# Appendix: Jump lengths of a single ferroelectric wall in a Brownian force landscape

## 1. Model and conventions

A flat 180° wall in a tetragonal BaTiO3 crystal moves rigidly along its normal, which is a crystal $a$ axis. Its position is $u$ and its velocity is $v=du/dt$. Electrodes apply a homogeneous field $E=\dot E t$ along the polar axis. Reversing the spontaneous polarisation $P_s$ changes the energy density by $2P_sE$, so the field exerts the pressure $2P_sE$ on the wall. With a viscous coefficient $\eta$ and a linear restoring coefficient $k$, both per unit wall area,

$$\eta\frac{du}{dt}=k(Vt-u)+F(u),\qquad V=\frac{2P_s\dot E}{k}.$$

The pinning pressure $F(u)$ is a Brownian path in $u$: its increments are Gaussian, independent and of zero mean, with

$$\langle[F(u)-F(u')]^2\rangle=2D|u-u'|.$$

Inertia and thermal activation are left out of the model. The drive is measured by the dimensionless number

$$c=\frac{k\eta V}{D}.$$

An avalanche is a stretch of motion between two successive zeros of $v$. Three quantities describe it:

- the size $S=\int v\,dt$, which is the length of the jump;
- the duration $T$;
- the dissipated energy per wall area, $W=\eta\int v^2\,dt$.

If the wall has length $\ell$ perpendicular to both its normal and the polar axis, its switching current is $i=2P_s\ell v$.

The quantity sought is $n(S)$, where $n(S)\,dS$ is the mean number of jumps with lengths between $S$ and $S+dS$ per unit of wall travel, in the slow limit $c\to0$. All travel then takes place in jumps, which gives the normalisation

$$\int_0^\infty S\,n(S)\,dS=1.$$

The length scale used throughout is

$$S_c=\frac{4D}{k^2}.$$

## 2. A wrong attempt

**The argument in this section is wrong, and so is its result.**

Each avalanche produces a current pulse. Let its strength be $J=\int i^2\,dt$. For $k=0$ the density of $J$ falls as $J^{-4/3}$. The strength of a pulse tells how far the wall has jumped, so the jump length has the same exponent:

$$n(S)\propto S^{-4/3}.\qquad\text{(wrong)}$$

The restoring force adds the factor $e^{-S/S_c}$. Normalisation to unit travel then gives

$$n_{\rm wrong}(S)=\frac{S^{-4/3}e^{-S/S_c}}{\Gamma(2/3)\,S_c^{2/3}}.\qquad\text{(wrong)}$$

With $x_1=S_1/S_c$, the number of jumps longer than $S_1$ per unit travel becomes

$$N_{\rm wrong}(S_1)=\frac{3}{\Gamma(2/3)\,S_c}\left[x_1^{-1/3}e^{-x_1}-\Gamma(2/3,x_1)\right],\qquad\text{(wrong)}$$

where $\Gamma(p,x)$ is the upper incomplete gamma function.

## 3. The symptom

The ratio $S_*=\langle S^2\rangle/\langle S\rangle$ is the mean length of the jump that carries the wall past a randomly chosen point of its path. The wrong density gives

$$S_*^{\rm wrong}=\frac{\Gamma(5/3)}{\Gamma(2/3)}S_c=\frac23S_c=\frac{8D}{3k^2}.$$

The same ratio follows from the equation of motion without any assumption about an exponent. Let $x=\eta v$ be the unbalanced pressure. During an avalanche at $c\to0$ the drive stands still, and $x$ as a function of $u$ is a Brownian path with drift $-k$ and increment variance $2D\,du$. The avalanche ends when $x$ first reaches zero.

Let $m_1(x)$ and $m_2(x)$ be the first two moments of the remaining jump length, starting from $x$. They obey

$$Dm_1''-km_1'=-1,\qquad Dm_2''-km_2'=-2m_1,$$

with $m_1(0)=m_2(0)=0$ and no exponential growth at large $x$. The solutions are

$$m_1=\frac{x}{k},\qquad m_2=\frac{x^2}{k^2}+\frac{2Dx}{k^3}.$$

An avalanche starts from an infinitesimal excess pressure, so

$$S_*=\lim_{x\to0}\frac{m_2}{m_1}=\frac{2D}{k^2}=\frac12S_c.$$

The wrong density therefore exceeds the required ratio by a factor $4/3$. Its normalisation cannot repair this, since a common prefactor cancels in $S_*$.

## 4. The faulty line

The faulty line is $n(S)\propto S^{-4/3}$. It transfers the exponent of one integral of the pulse to another. The definitions give

$$\int i\,dt=2P_s\ell\,S,\qquad \int i^2\,dt=\frac{(2P_s\ell)^2}{\eta}\,W.$$

The charge of the pulse is proportional to the size, whereas the integrated square of the current is proportional to the energy. The exponent $4/3$ belongs to $W$.

The two exponents are linked by scaling. Since $v\,dt=du$, the energy is the area under the path, $W=\int x\,du$. For $k=0$, stretching $u$ by a factor $b$ and $x$ by $b^{1/2}$ leaves the law of the Brownian path unchanged. Hence, at given $S$, the energy is $S^{3/2}$ times a random number whose law does not depend on $S$. A density $W^{-4/3}$ then corresponds to a size density with exponent

$$1+\frac32\left(\frac43-1\right)=\frac32.$$

## 5. The mended derivation

**Velocity distribution.** Over a time $dt$ the wall advances by $v\,dt$, so the pinning pressure changes by a random amount of variance $2Dv\,dt$. In the Itô convention,

$$\eta\,dv=k(V-v)\,dt+\sqrt{2Dv}\,dB,$$

where $B$ is a standard Wiener process in time. The stationary density $P(v)$ has zero probability current:

$$\frac{D}{\eta^2}\frac{d}{dv}(vP)=\frac{k}{\eta}(V-v)P.$$

Its normalised solution is

$$P(v)=\frac{1}{\Gamma(c)}\left(\frac{k\eta}{D}\right)^{c}v^{c-1}e^{-k\eta v/D},$$

and its mean is $V$.

**Size distribution for $c\to0$.** Define $\phi(x)=\langle e^{-sS}\rangle$ for a jump that starts from the excess pressure $x$. It obeys

$$D\phi''-k\phi'=s\phi,\qquad \phi(0)=1,$$

and stays bounded. Hence

$$\phi=e^{-qx},\qquad q(s)=\frac{\sqrt{k^2+4Ds}-k}{2D}.$$

Let $\rho(S)\,dS$ be the mean number of jumps per unit increase of the driving pressure. For an infinitesimal increase $x$, $1-\phi=qx$, so

$$\int_0^\infty(1-e^{-sS})\rho(S)\,dS=q(s).$$

Differentiation with respect to $s$ gives

$$\int_0^\infty S\rho(S)e^{-sS}\,dS=\frac{1}{\sqrt{k^2+4Ds}}.$$

This is the Laplace transform of $e^{-k^2S/(4D)}/\sqrt{4\pi DS}$. Therefore

$$\rho(S)=\frac{S^{-3/2}}{\sqrt{4\pi D}}\exp\left(-\frac{k^2S}{4D}\right).$$

Setting $s=0$ shows that the mean travel per unit pressure is $1/k$. The number of jumps per unit travel is thus $n=k\rho$:

$$n(S)=\frac{S^{-3/2}e^{-S/S_c}}{\sqrt{\pi S_c}}.$$

This density gives $S_*=S_c/2$, as Section 3 requires. Integration from $S_1$ upwards gives

$$N(S_1)=\frac{2}{S_c}\left[\frac{e^{-x_1}}{\sqrt{\pi x_1}}-\operatorname{erfc}\sqrt{x_1}\right].$$

**Energy distribution for $c\to0$ and $k=0$.** The function $\psi(x)=\langle e^{-\lambda W}\rangle$ obeys

$$D\psi''=\lambda x\psi,\qquad \psi(0)=1.$$

The source term now carries a factor $x$, because $W=\int x\,du$. The bounded solution is an Airy function,

$$\psi(x)=\frac{\mathrm{Ai}\left[(\lambda/D)^{1/3}x\right]}{\mathrm{Ai}(0)}.$$

For small $x$, $1-\psi$ is proportional to $x\lambda^{1/3}$. The corresponding density per unit driving pressure is

$$\rho_W(W)=\frac{W^{-4/3}}{3^{2/3}\,\Gamma(1/3)\,D^{1/3}}.$$

This is where $4/3$ comes from.

**Exponents at finite drive.** For $0<c<1$ the moving drive adds $cD/x$ to the drift of $x$ in $u$. To find the power laws, drop the drift $-k$ while holding $c$ fixed. With $b=(1-c)/2$, the densities of the size and duration from a starting pressure $x$ are

$$p(S|x)=\frac{1}{\Gamma(b)}\left(\frac{x^2}{4D}\right)^{b}S^{-1-b}e^{-x^2/(4DS)},$$

$$p(T|x)=\frac{1}{\Gamma(1-c)}\left(\frac{\eta x}{D}\right)^{1-c}T^{-(2-c)}e^{-\eta x/(DT)}.$$

They solve the backward equations

$$\partial_Sp=D\left(\partial_x^2p+\frac{c}{x}\partial_xp\right),\qquad \partial_Tp=\frac{D}{\eta}\left(x\,\partial_x^2p+c\,\partial_xp\right).$$

As $x\to0$ the exponential factors tend to 1. The size exponent is therefore $1+b=(3-c)/2$, and the duration exponent is $2-c$.

## 6. Size of the error under a slow field ramp

The field rises at 100 V/(m s) for 1000 s. The model wall has the assumed parameters $P_s=$ 0.25 C/m², $k=$ 10⁹ Pa/m, $D=$ 2.5 × 10¹² Pa²/m and $\eta=$ 10⁷ Pa s/m. They give a mean wall velocity of 50.0 nm/s, a drive parameter $c=$ 2.00 × 10⁻⁴ and a cutoff length $S_c=$ 1.00 × 10⁴ nm. At this drive the size exponent is 1.4999; the counts below use the limit $c\to0$.

Jumps are counted if they exceed 25 lattice periods along the wall normal. With the compiled lattice constant $a=$ 3.994 Å (300 K; listed by Wikipedia), the threshold is $S_1=$ 9.98 nm.

| Quantity in the model | Wrong, exponent 4/3 | Mended, exponent 3/2 |
|---|---:|---:|
| Mean jump past a random point, $S_*$ (nm) | 6670 | 5000 |
| Jumps above $S_1$ per cm of travel | 1.92 × 10⁴ | 3.37 × 10⁴ |
| Mean number of such jumps during the ramp | 95.9 | 169 |

The slip lowers the count by 43.2 percent and raises $S_*$ by 33.3 percent. Both errors follow from the ratio of the two densities,

$$\frac{n_{\rm wrong}(S)}{n(S)}=\frac{\sqrt\pi}{\Gamma(2/3)}\left(\frac{S}{S_c}\right)^{1/6}.$$

The ratio equals 1 at $S=$ 1990 nm. Below that length the wrong density has too few jumps; above it, too many. For the same total travel, the wrong attempt replaces short jumps by fewer long ones.

The share of the wall's travel per unit of $\ln S$, which is $S^2n(S)$, is plotted against the jump length for both densities in the limit $c\to0$, with $S_c=$ 1.00 × 10⁴ nm held fixed. The wrong curve lies below the mended one to the left of the marked length and above it to the right, so it shifts travel from short jumps to long ones.

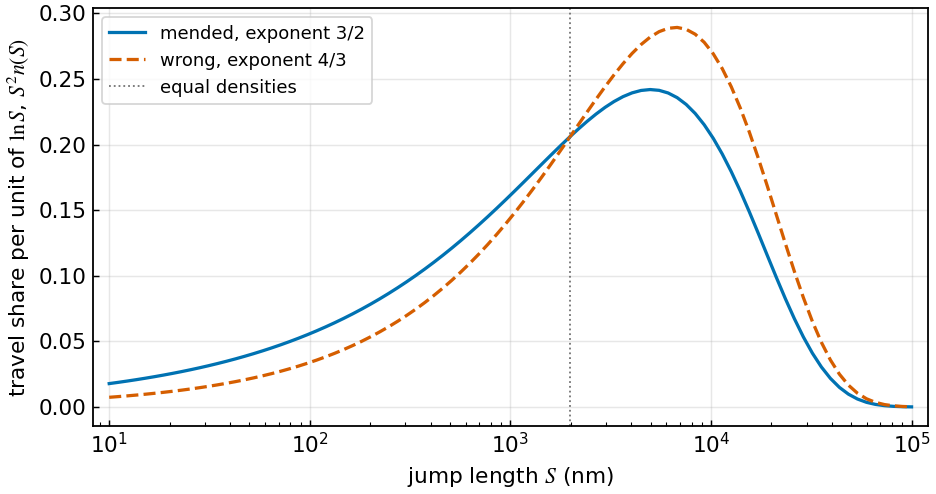

